## Question

A copper magnetron cathode in argon is represented by a model with pressure $p=$ 0.3 Pa and magnetic field $B=$ 50 mT parallel to the surface. Find the effective secondary-electron yield when electrons can return to the cathode and be reflected there.

**Conventions.** $\gamma$ is the mean number of electrons emitted per incident ion; reflected electrons are not counted again. An electron is useful if it collides with a gas atom before it is absorbed by the cathode. $\gamma_{\rm eff}$ is the mean number of useful electrons per incident ion, and $e>0$.

**Assumed parameters.** Gas temperature $T=$ 300 K, uniform electric field $E=$ 100 kV/m normal to the surface, constant collision cross section $\sigma=$ 10⁻¹⁹ m², reflection probability $r=$ 0.5 and $\gamma=$ 0.1. The gas is ideal and its atoms are at rest. Electrons are non-relativistic and start from rest, both after emission and after reflection.

## Solution

**1. One flight.** Let $z$ be the height above the cathode, $x$ the drift direction and $\omega=eB/m_e$. The equations of motion are
$$\ddot z=\frac{eE}{m_e}-\omega\dot x,\qquad \ddot x=\omega\dot z .$$
Starting from rest at the origin, they give
$$z=\rho(1-\cos\omega t),\qquad x=\rho(\omega t-\sin\omega t),\qquad \rho=\frac{m_eE}{eB^2}.$$
The speed is $2\rho\omega\,|\sin(\omega t/2)|$. At $t=2\pi/\omega$ the electron is back at $z=0$ with zero velocity, after a path
$$L=\int_0^{2\pi/\omega}2\rho\omega\sin\frac{\omega t}{2}\,dt=8\rho .$$
A reflected electron therefore repeats the same arc, and every flight has the same collision probability
$$f=1-e^{-n\sigma L},\qquad n=\frac{p}{k_BT}.$$
Here $L=$ 1.82 mm and $f=$ 0.0131.

**2. Two-state model.** State 1 is "starting a flight"; state 2 is "back at the cathode". The two final outcomes are "useful" and "absorbed". With rows as initial states, the transitions between the two states, and those to the outcomes, are
$$Q=\begin{pmatrix}0&1-f\\ r&0\end{pmatrix},\qquad A=\begin{pmatrix}f&0\\0&1-r\end{pmatrix}.$$
For $0<f\le1$ and $0\le r\le1$, the determinant $D=\det(1-Q)=1-r+fr$ is positive. The outcome probabilities are
$$(1-Q)^{-1}A=\frac1D\begin{pmatrix}f&(1-f)(1-r)\\ rf&1-r\end{pmatrix}.$$
An emitted electron starts in state 1, so its useful probability is the upper left entry:
$$P=\frac{f}{1-r+fr},\qquad \boxed{\gamma_{\rm eff}=\frac{\gamma f}{1-r+fr}} .$$
The first row sums to 1, so each electron ends as useful or absorbed.

**3. Numbers for the model.**

| Quantity | Value |
|---|---|
| Useful fraction $P$ | 0.0258 |
| Absorbed fraction $1-P$ | 0.974 |
| Mean number of flights $1/D$ | 1.97 |
| Yield without reflection, $\gamma f$ | 0.00131 |
| Effective yield $\gamma_{\rm eff}$ | 0.00258 |

**4. Comparison with the general statement.** Let every collision-free flight return to the cathode, and let $f$ and $r$ be the same for every flight and independent of its history. Being useful on flight $k+1$ requires $k$ collision-free returns, $k$ reflections and then a collision. Hence
$$P=\sum_{k=0}^{\infty}f\,[r(1-f)]^k=\frac{f}{1-r(1-f)}=\frac{f}{1-r+fr},$$
which is the two-state result. The crossed-field arc supplies the value of $f$; the formula holds for any orbit that meets these conditions.

**5. Limits.** For $r=0$, $\gamma_{\rm eff}=\gamma f$. For $r=1$ and $f>0$, $\gamma_{\rm eff}=\gamma$: each electron flies until it collides.

Step 5 is illustrated by the plot of $\gamma_{\rm eff}$ against $r$ for three pressures, with $B=$ 50 mT, $E=$ 100 kV/m, $T=$ 300 K, $\sigma=$ 10⁻¹⁹ m² and $\gamma=$ 0.1 held fixed. Each curve starts at its own $\gamma f$ for $r=0$, and all of them meet at $\gamma$ for $r=1$. The lower the pressure, the more of the rise is confined to reflection probabilities close to 1.

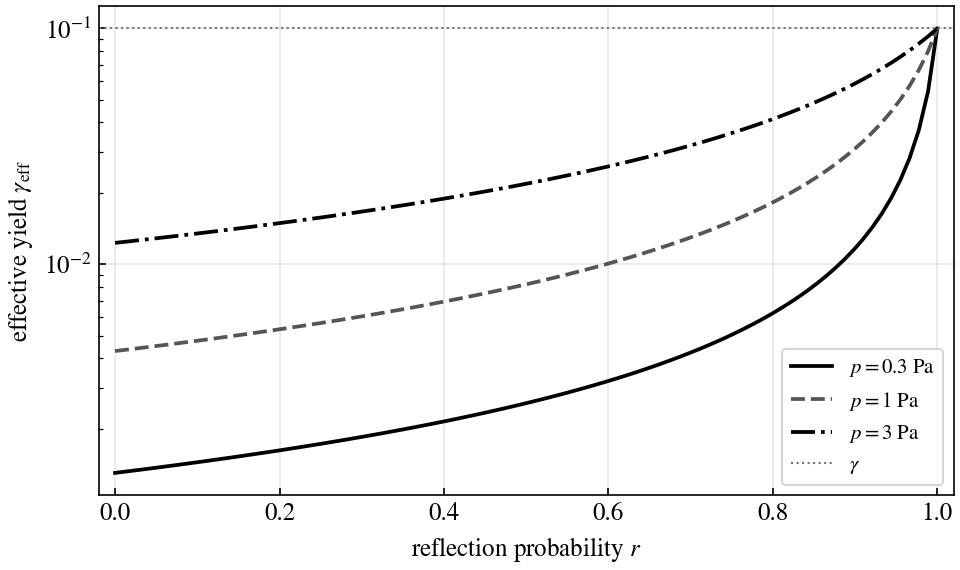

